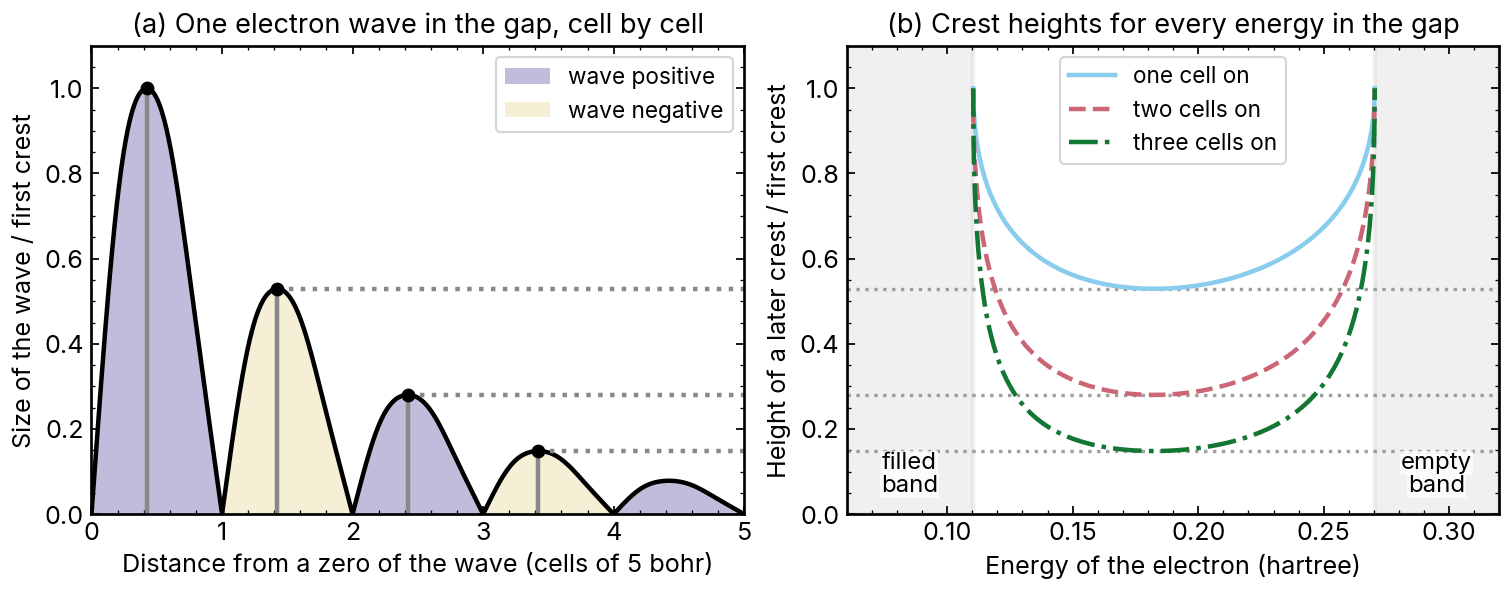

An electron whose energy lies in a band gap can still enter the crystal, but its wave shrinks as it goes in. Here the crystal is a model chain with a period of 5 bohr and one filled band. Its potential has round parameters and stands for no material. The waves come from solving the Schrödinger equation for independent electrons. Follow one of them inward from the left of panel (a).

**1. Compare like with like.** Within a cell the wave rises and falls for reasons of its own, so compare points exactly one cell apart. The black dots do this by marking successive crests. Panel (a) plots the size of the wave, which folds its negative parts upward. The sharp corners at whole numbers are therefore ordinary zero crossings, and the colour keeps the sign.

**2. Find the factor per cell.** The third crest, two cells on from the first, stands at 0.28. If every cell multiplies the wave by the same factor, two more cells must bring it to $0.28^2\approx0.078$. Check this on the last crest, which has no dot.

The colour changes at every step, so the factor is negative. In Bloch's language the wave number is $k=\pi/a+i\kappa$, with $a$ the period and $\kappa$ the decay constant. The real part, at the zone boundary, flips the sign from cell to cell, and the imaginary part lowers the crests.

**3. Turn a height into a decay constant.** A crest $m$ cells on has the relative height $h=e^{-m\kappa a}$. From the third crest,

$$\kappa=\frac{\ln(1/0.28)}{2\times5\ \text{bohr}}\approx0.127\ \text{bohr}^{-1}.$$

Why use this crest? A reading error $\delta$ in the height becomes an error $\delta/(mh)$ in $\kappa a$. A near crest has decayed too little to give good leverage, while a far one is too low to read well. The best height is near $1/e$, and of the three later crests with dots, the one two cells on has the largest $mh$. With $\delta=0.005$, $\kappa$ is uncertain by about 0.002 bohr$^{-1}$.

**4. Find the electron's energy.** Panel (a) doesn't state it. Follow the three dotted lines into panel (b), where each touches one curve at its lowest point. All three contacts lie at the same energy, which you can read from the axis below. This electron has the energy at which the wave decays fastest.

**5. Change the energy.** Now let the electron enter at other energies in the gap. At each one, the dashed curve is the square of the solid curve and the dash-dotted curve is its cube. The three curves thus carry a single function, $\kappa(E)$, and the dotted lines can serve as a ruler for it.

Take the uppermost dotted line. Where the dashed curve crosses it, two cells do what one cell does at the fastest decay, so $\kappa$ has fallen to half its maximum. The crossings lie near 0.119 and 0.258 hartree, 0.139 hartree apart. The white gap is 0.160 hartree wide, so the decay constant exceeds half its maximum over about 87% of the gap.

Coupling just two plane waves at the zone boundary explains this breadth. It gives

$$\kappa(E)\approx\kappa_{\max}\sqrt{1-\left(\frac{2(E-E_{\rm mid})}{E_{\rm gap}}\right)^2},$$

where $\kappa_{\max}$ is the largest decay constant, $E_{\rm mid}$ the middle of the gap and $E_{\rm gap}$ its width. Half the maximum is reached across a fraction $\sqrt3/2\approx0.87$ of the gap. The square root also makes the curves plunge steeply at both band edges. The formula is symmetric about midgap because it drops a small kinetic-energy term, $-\kappa^2/2$ in atomic units. At the fastest decay this term lowers the energy by about 0.008 hartree, which is why the computed minimum sits slightly to the left.

**6. Ask what happens to the electron.** The horizontal axis in (a) is distance, not time. The wave is real apart from a constant phase, so it carries no current: in a crystal that continues without end, an electron arriving from outside is fully reflected. Continued to the left, the same wave would grow without limit, so it needs a surface or a defect where it can begin.

To practise with the ruler, use the dash-dotted curve and the uppermost dotted line. Their crossings mark one third of the maximum decay constant. The two-wave formula puts them $\sqrt{8/9}\times0.160\approx0.151$ hartree apart; measure the separation in panel (b).